# How does the Rautian–Sobelman profile follow from hard collisions, and why does it narrow the line?

**Question**

In the Voigt profile, collisions fold a Lorentzian into the Doppler Gaussian and so flatten the line. I would like to understand how collisions can do the opposite. Suppose that each collision resets the absorber's velocity to a Maxwellian. What is the kinetic equation, how is it solved in closed form, and what width comes out when collisions are frequent? I would also like to see it worked through for a line of H₂ diluted in N₂, including the pressure at which the line is narrowest.

**Answer**

A collision that changes the velocity but keeps the phase of the molecular oscillation slows down the growth of the Doppler phase. The eight problems below turn this into a line shape, starting from four premises.

1. An isolated line at angular frequency $\omega_0$ is probed by a weak plane wave $\propto e^{i(kx-\omega t)}$. The detuning is $\Delta=\omega-\omega_0$. The Doppler shift is taken to first order, with $k=\omega_0/c$ across the line.
2. The absorbers, of mass $m$, are dilute and move classically in a uniform, unbounded buffer gas at temperature $T$. Their velocity component $v$ along the beam has the Maxwellian distribution
$$W(v)=\frac{e^{-v^2/u^2}}{\sqrt\pi\,u},\qquad u=\sqrt{\frac{2k_BT}{m}},\qquad \langle v^2\rangle=\frac{u^2}{2}.$$
3. The optical coherence decays at a rate $\gamma$ that is independent of the velocity and of the velocity-changing collisions. Any constant pressure shift is included in $\omega_0$.
4. Velocity-changing collisions are instantaneous and form a Poisson process with a rate $\nu$ that is independent of the velocity. Each one draws a new velocity from $W$, regardless of the old one, and leaves the phase of the coherence unchanged. This is the *hard-collision* premise.

Detunings and widths are angular frequencies unless they are divided by $2\pi$. "Width" means half width at half maximum (HWHM).

A coherence created a time $t$ ago has since been carried a distance $\xi(t)=\int_0^t v\,dt'$ along the beam. Relative to the field at its present position it has acquired the factor $e^{i\Delta t-\gamma t-ik\xi}$. In linear response the contributions of all past times add, so the absorption profile is

$$I(\Delta)=\frac1\pi\operatorname{Re}G,\qquad G=\int_0^\infty e^{i\Delta t}\,\Phi(t)\,dt,\qquad \Phi(t)=e^{-\gamma t}\left\langle e^{-ik\xi(t)}\right\rangle. \tag{1}$$

The displacements $\xi$ and $-\xi$ are equally probable, so $\Phi$ is real and $I$ is even in $\Delta$. Fourier inversion gives $\int I\,d\Delta=\Phi(0)=1$: the profile has unit area whatever the collision rates are.

## Problem 1. Free flight

*Find the profile for $\nu=0$, and an upper bound on its peak height.*

**Solution.** Without velocity changes $\xi=vt$, and the Gaussian average is $\langle e^{-ikvt}\rangle=e^{-(kut)^2/4}$. For $\operatorname{Re}p>0$ define

$$J(p)=\int_0^\infty e^{-pt-(kut)^2/4}\,dt=\int_{-\infty}^{\infty}\frac{W(v)\,dv}{p+ikv}. \tag{2}$$

The second form results from doing the time integral before the velocity average. In the first form, complete the square:

$$pt+\frac{(kut)^2}{4}=\left(\frac{kut}{2}+\frac{p}{ku}\right)^2-\left(\frac{p}{ku}\right)^2 .$$

The remaining integral is a complementary error function, and

$$J(p)=\frac{\sqrt\pi}{ku}\,w\!\left(\frac{ip}{ku}\right),\qquad w(z)=e^{-z^2}\operatorname{erfc}(-iz), \tag{3}$$

where $w$ is the Faddeeva function. By (1), $G=J(\gamma-i\Delta)$, which gives the Voigt profile

$$I_V(\Delta)=\frac{1}{\sqrt\pi\,ku}\operatorname{Re}w\!\left(\frac{\Delta+i\gamma}{ku}\right). \tag{4}$$

For real $z$, $\operatorname{Re}w(z)=e^{-z^2}$. The limit $\gamma\to0$ is therefore the Doppler Gaussian, whose width and peak height are

$$\Gamma_D=ku\sqrt{\ln2},\qquad I_D(0)=\frac{1}{\sqrt\pi\,ku}.$$

At $\Delta=0$ the time integrand in (2) is positive, and the factor $e^{-\gamma t}$ reduces it. Hence $I_V(0)\le I_D(0)$: at a given $ku$, no Voigt profile is taller than the Doppler profile.

## Problem 2. The motion between resets

*Find the mean square displacement under premise 4, and relate $\nu$ to the diffusion coefficient.*

**Solution.** The probability of no collision during a time $\tau$ is $e^{-\nu\tau}$, and in that case the velocity is unchanged. After one or more collisions the velocity is independent of its initial value and has zero mean. Thus

$$\langle v(\tau)v(0)\rangle=\frac{u^2}{2}\,e^{-\nu\tau}.$$

Integrating this correlation over both times in $\xi^2$ gives

$$\langle\xi^2(t)\rangle=2\int_0^t(t-\tau)\,\frac{u^2}{2}\,e^{-\nu\tau}\,d\tau=\frac{u^2}{\nu^2}\left(\nu t-1+e^{-\nu t}\right).$$

For $\nu t\ll1$ this is the free-flight value $u^2t^2/2$. For $\nu t\gg1$ it grows as $2Dt$, with

$$D=\frac{u^2}{2\nu}=\frac{k_BT}{m\nu}. \tag{5}$$

The Doppler phase is $k\xi$. Its variance thus changes from quadratic to linear growth after a time of order $1/\nu$, and the slope $2k^2D$ of the linear growth falls as $\nu$ rises.

## Problem 3. The kinetic equation

*Find an equation of motion from which $\Phi(t)$ can be computed for any $\nu$.*

**Solution.** Sort the molecules by their present velocity. Let $f(v,t)\,dv$ be the contribution to $\Phi(t)$ of those whose velocity at time $t$ lies in $dv$. Then

$$\Phi(t)=\int f(v,t)\,dv,\qquad f(v,0)=W(v).$$

During a short interval $dt$, a fraction $1-\nu\,dt$ of the molecules does not collide. Their velocity stays the same, and their contribution is multiplied by $1-(\gamma+ikv)\,dt$.

The remaining fraction $\nu\,dt$ of each velocity class collides. These molecules keep their phases, so together they carry the amplitude $\nu\,dt\,\Phi(t)$. Their new velocities are independent of those phases, so this amplitude is shared out in proportion to $W(v)$. Collecting the terms of first order in $dt$,

$$\frac{\partial f}{\partial t}=-(\gamma+ikv)\,f-\nu f+\nu\,W(v)\int f(v',t)\,dv'. \tag{6}$$

The two terms containing $\nu$ cancel on integration over $v$. Velocity-changing collisions therefore move coherence between velocity classes without destroying any of it at the moment of collision. They also cancel for $f\propto W$, so the Maxwellian is their equilibrium.

## Problem 4. The profile in closed form

*Solve (6) for $I(\Delta)$, and show that the solution is finite at every detuning.*

**Solution.** Introduce $F(v)=\int_0^\infty e^{i\Delta t}f(v,t)\,dt$, so that $G=\int F\,dv$. Integration by parts turns $\partial f/\partial t$ into $-W-i\Delta F$, and (6) becomes

$$(p+ikv)\,F(v)=W(v)\,(1+\nu G),\qquad p=\gamma+\nu-i\Delta .$$

The unknown function enters the right side through the single number $G$. Divide by $p+ikv$, integrate over $v$ and use (2):

$$G=J(p)\,(1+\nu G),$$

$$G=\frac{J(p)}{1-\nu J(p)},\qquad\text{or}\qquad \frac1G=\frac1{J(p)}-\nu . \tag{7}$$

Inserting (3) and taking the real part as in (1) gives the **Rautian–Sobelman profile**:

$$\boxed{\,I(\Delta)=\frac{1}{\sqrt\pi\,ku}\operatorname{Re}\frac{w(z)}{1-\sqrt\pi\,\dfrac{\nu}{ku}\,w(z)},\qquad z=\frac{\Delta+i(\gamma+\nu)}{ku}\,} \tag{8}$$

It holds under premises 1 to 4 for any ratio of $\gamma$, $\nu$ and $ku$. For $\nu=0$ it reduces to (4).

For $\nu>0$, the time integral in (2) gives

$$|\nu J(p)|\le\nu\int_0^\infty e^{-(\gamma+\nu)t-(kut)^2/4}\,dt<\frac{\nu}{\gamma+\nu}\le1 .$$

The denominator in (8) therefore cannot vanish, and (7) can be expanded as a convergent geometric series:

$$G=J+\nu J^2+\nu^2J^3+\cdots$$

The term $\nu^nJ^{n+1}$ belongs to the histories with $n$ collisions. Such a history consists of $n+1$ independent free flights, whose convolution in time becomes a product after the transformation. The first term alone is a Voigt profile with Lorentzian width $\gamma+\nu$, which is what would result if each collision also destroyed the coherence. The later terms restore the coherence that survives the collisions.

## Problem 5. The peak rises with the collision rate

*Show that $I(0)$ increases strictly with $\nu$ when $\gamma$ and $ku$ are held fixed.*

**Solution.** At line centre $p=\gamma+\nu$ is real, and $\rho(t)=e^{-pt-(kut)^2/4}$ is a positive weight on $t\ge0$. Let a bar denote an average with this weight, so that $\bar t=\int_0^\infty t\rho\,dt\,/J$. The weight obeys

$$-\frac{d\rho}{dt}=\left[p+\tfrac12(ku)^2t\right]\rho .$$

Integrating from zero to infinity gives $1=J\,[\,p+\tfrac12(ku)^2\,\bar t\,]$. With (7), and because $G=\pi I(0)$ at line centre,

$$\frac{1}{\pi I(0)}=\gamma+\tfrac12(ku)^2\,\bar t . \tag{9}$$

The explicit $\nu$ has cancelled, and the collision rate now acts through $\bar t$. Differentiating the ratio of integrals that defines $\bar t$ gives

$$\frac{d\bar t}{dp}=-\left(\overline{t^2}-\bar t^{\,2}\right)<0,$$

since the bracket is the variance of a distribution with nonzero spread. Raising $\nu$ thus lowers the right side of (9) and raises the peak. The area stays equal to one, so velocity-changing collisions move absorption into the line centre.

## Problem 6. The diffusion limit

*Find the shape and width of the line for $\nu\gg ku$, the first correction to that width, and the far wing for $\gamma=0$.*

**Solution.** Expand the Gaussian factor in (2) and integrate term by term, using $\int_0^\infty t^ne^{-pt}dt=n!/p^{n+1}$:

$$J(p)=\frac1p-\frac{(ku)^2}{2p^3}+\frac{3(ku)^4}{4p^5}+R .$$

For $b\ge0$, the Taylor remainder of $e^{-b}$ after the quadratic term is at most $b^3/6$ in magnitude. It follows that $|R|\le\tfrac{15}{8}(ku)^6/(\operatorname{Re}p)^7$.

With $a=(ku)^2/(2p^2)$ the three terms are $(1-a+3a^2)/p$, and the reciprocal of the bracket is $1+a-2a^2+O(a^3)$. Write $s=\gamma-i\Delta$, so that $p=\nu+s$. In (7) the large term $\nu$ cancels and leaves

$$\frac1G=s+\frac{(ku)^2}{2(\nu+s)}-\frac{(ku)^4}{2(\nu+s)^3}+\cdots \tag{10}$$

**Line core.** For $\nu\gg ku$ and $|s|\ll\nu$, keep the first two terms and replace $\nu+s$ by $\nu$. Then $1/G=\Gamma-i\Delta$, and the profile is a Lorentzian:

$$\boxed{\,I(\Delta)\simeq\frac1\pi\,\frac{\Gamma}{\Delta^2+\Gamma^2},\qquad \Gamma=\gamma+\frac{(ku)^2}{2\nu}=\gamma+k^2D\,} \tag{11}$$

The last form uses (5). It agrees with Problem 2, because a Gaussian displacement of variance $2Dt$ gives $\langle e^{-ik\xi}\rangle=e^{-k^2Dt}$.

The small parameter is $\varepsilon=ku/\nu=2\pi\ell/\lambda$, where $\ell=u/\nu$ is the flight length at speed $u$ and $\lambda=2\pi/k$ is the wavelength. The motional width $k^2D=\varepsilon\,ku/2$ is smaller than the Doppler width by a factor of order $\varepsilon$. This is Dicke narrowing.

**First correction.** Let $\gamma$ and $|\Delta|$ be at most of order $k^2D$, so that $|s|/\nu$ is at most of order $\varepsilon^2$. Expanding (10) one order further gives

$$\frac1G=s\left(1-\frac{\varepsilon^2}{2}\right)+k^2D\,(1-\varepsilon^2)+O(\varepsilon^4k^2D).$$

This is still linear in $s$, so the core is still Lorentzian at this order. Dividing by the coefficient of $s$ gives its width:

$$\Gamma\simeq\gamma+k^2D\left(1-\frac{\varepsilon^2}{2}\right). \tag{12}$$

**Far wing.** Repeated integration by parts in (2) gives the same series for $|\Delta|\to\infty$ at fixed $\nu>0$. Inverting (10) in powers of $1/s$,

$$G=\frac1s-\frac{(ku)^2}{2s^3}+\frac{\nu(ku)^2}{2s^4}+\cdots$$

For $\gamma=0$ we have $s=-i\Delta$, and the odd powers are purely imaginary. The leading real term gives

$$I(\Delta)\simeq\frac{\nu(ku)^2}{2\pi\Delta^4}.$$

This lies below the wing of the Lorentzian (11) by the factor $\nu^2/\Delta^2$, so the condition $|\Delta|\ll\nu$ on (11) cannot be dropped.

## Problem 7. Dependence on pressure

*At fixed temperature, let both rates be proportional to the buffer pressure $P$, as for binary collisions in an ideal gas:*

$$\gamma=\gamma_0\frac{P}{P_0},\qquad \nu=\nu_0\frac{P}{P_0},\qquad r=\frac{\gamma}{\nu}=\frac{\gamma_0}{\nu_0}.$$

*Here $P_0$ is a reference pressure. When does a small amount of buffer gas raise the peak, and where is the width (11) smallest?*

**Solution.** At low pressure, expand $e^{-pt}$ in (2) to first order:

$$J=\frac{\sqrt\pi}{ku}-\frac{2p}{(ku)^2}+\cdots,\qquad \frac1J=\frac{ku}{\sqrt\pi}+\frac{2p}{\pi}+\cdots$$

At line centre $p=\nu(1+r)$, and (7) gives

$$\frac{1}{\pi I(0)}=\frac{ku}{\sqrt\pi}-\frac{2\nu}{\pi}\left(\frac\pi2-1-r\right)+O(P^2). \tag{13}$$

The peak of the unit-area profile initially rises with pressure if $r<\pi/2-1$, and it initially falls if $r>\pi/2-1$.

In the diffusion limit, put $D_0=u^2/(2\nu_0)$. Equation (11) becomes

$$\Gamma(P)=\gamma_0\frac{P}{P_0}+k^2D_0\frac{P_0}{P}.$$

The derivative vanishes where the two terms are equal. This minimum lies at

$$P_*=P_0\sqrt{\frac{k^2D_0}{\gamma_0}},\qquad \Gamma_*=2\sqrt{\gamma_0k^2D_0}=ku\sqrt{2r}. \tag{14}$$

At that pressure $r\nu=(ku)^2/(2\nu)$, so $\varepsilon=\sqrt{2r}$. The minimum therefore falls within the range of (11) when $\sqrt{2r}\ll1$. Its depth relative to the Doppler width, $\Gamma_*/\Gamma_D=\sqrt{2r/\ln2}$, is fixed by the ratio of the two rates.

## Problem 8. A model line of H₂ in N₂

*Take H₂, of mass 2.016 amu, dilute in N₂ at 300 K, and adopt premises 1 to 4 for it. The model has three assumed parameters: a line wavenumber $\tilde\nu_0$ of 4200 cm⁻¹ and, at the reference pressure of 100 kPa, a diffusion coefficient $D_0$ of 0.8 cm²/s and a dephasing width $\gamma_0/2\pi$ of 50 MHz. Find the width as a function of pressure and locate its minimum. All results are those of this model.*

**Solution.** The thermal speed $u$ is 1570 m/s, and $k=2\pi\tilde\nu_0$ is 2.64 × 10⁶ m⁻¹. Hence $ku/2\pi$ is 661 MHz, and the Doppler width $\Gamma_D/2\pi$ is 550 MHz.

The nitrogen enters through $D_0$ and $\gamma_0$. Equation (5) converts $D_0$ into a reset rate $\nu_0$ of 1.55 × 10¹⁰ s⁻¹. At the reference pressure the flight length $\ell$ is then 102 nm, shorter than $\lambda/2\pi$, which is 379 nm.

The ratio $r$ is 0.0203. This is below $\pi/2-1$, so by (13) the peak rises as the first nitrogen is added.

The width of the full profile is found by solving $I(\Delta)=I(0)/2$ numerically with (8). The table compares it with the diffusion formula (11) and with the width of the Voigt profile (4) for the same $\gamma$. The widths are divided by $2\pi$ and given in MHz. The last column is the peak height of (8) relative to that of the Doppler profile.

| $P$ (kPa) | $\nu/ku$ | Width from (8) | Width from (11) | Voigt width | $I(0)/I_D(0)$ |
|---|---|---|---|---|---|
| 10 | 0.373 | 398 | 892 | 553 | 1.24 |
| 30 | 1.12 | 246 | 311 | 558 | 1.76 |
| 100 | 3.73 | 136 | 139 | 577 | 2.83 |
| 200 | 7.45 | 144 | 144 | 605 | 2.61 |
| 500 | 18.6 | 268 | 268 | 696 | 1.39 |

The Voigt width grows from row to row, whereas the hard-collision width first falls and then rises. In every row the peak exceeds the Doppler peak. By Problem 1, no choice of $\gamma$ in a Voigt profile with this Doppler width can reproduce any of these five lines.

At what pressure is the model line narrowest, and where does the diffusion formula begin to describe it? The plot follows the three widths of the table as functions of $P$, with $T$ fixed at 300 K and $r$ at 0.0203. The width from (8) drops below the Doppler width, joins (11), passes through its minimum close to the pressure $P_*$ of (14) and then rises as dephasing takes over, while the Voigt width only grows from the Doppler value.

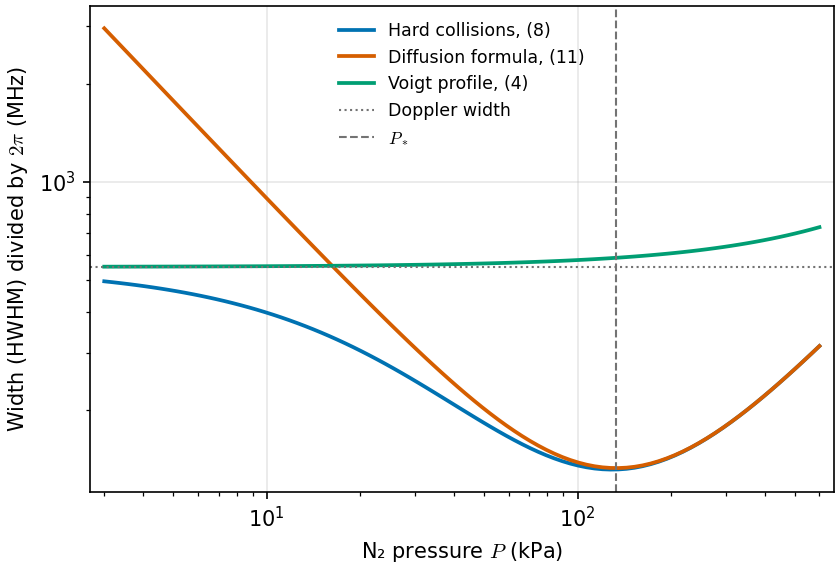

In the first row $\nu<ku$, so the premise of (11) is not met, and that formula gives more than the Doppler width while the full profile is narrower than it. In the last three rows the largest deviation of (11) from the full width is 2.2%.

Equation (14) places the minimum at a pressure $P_*$ of 133 kPa, with $\Gamma_*/2\pi$ equal to 133.2 MHz. There $\varepsilon$ is 0.202, and the correction (12) lowers the width to 131.8 MHz. The full profile (8) at the same pressure has a width of 131.8 MHz. At this pressure the model H₂ line in N₂ is narrower than its Doppler profile by a factor of 4.17, and its peak is higher by a factor of 2.88.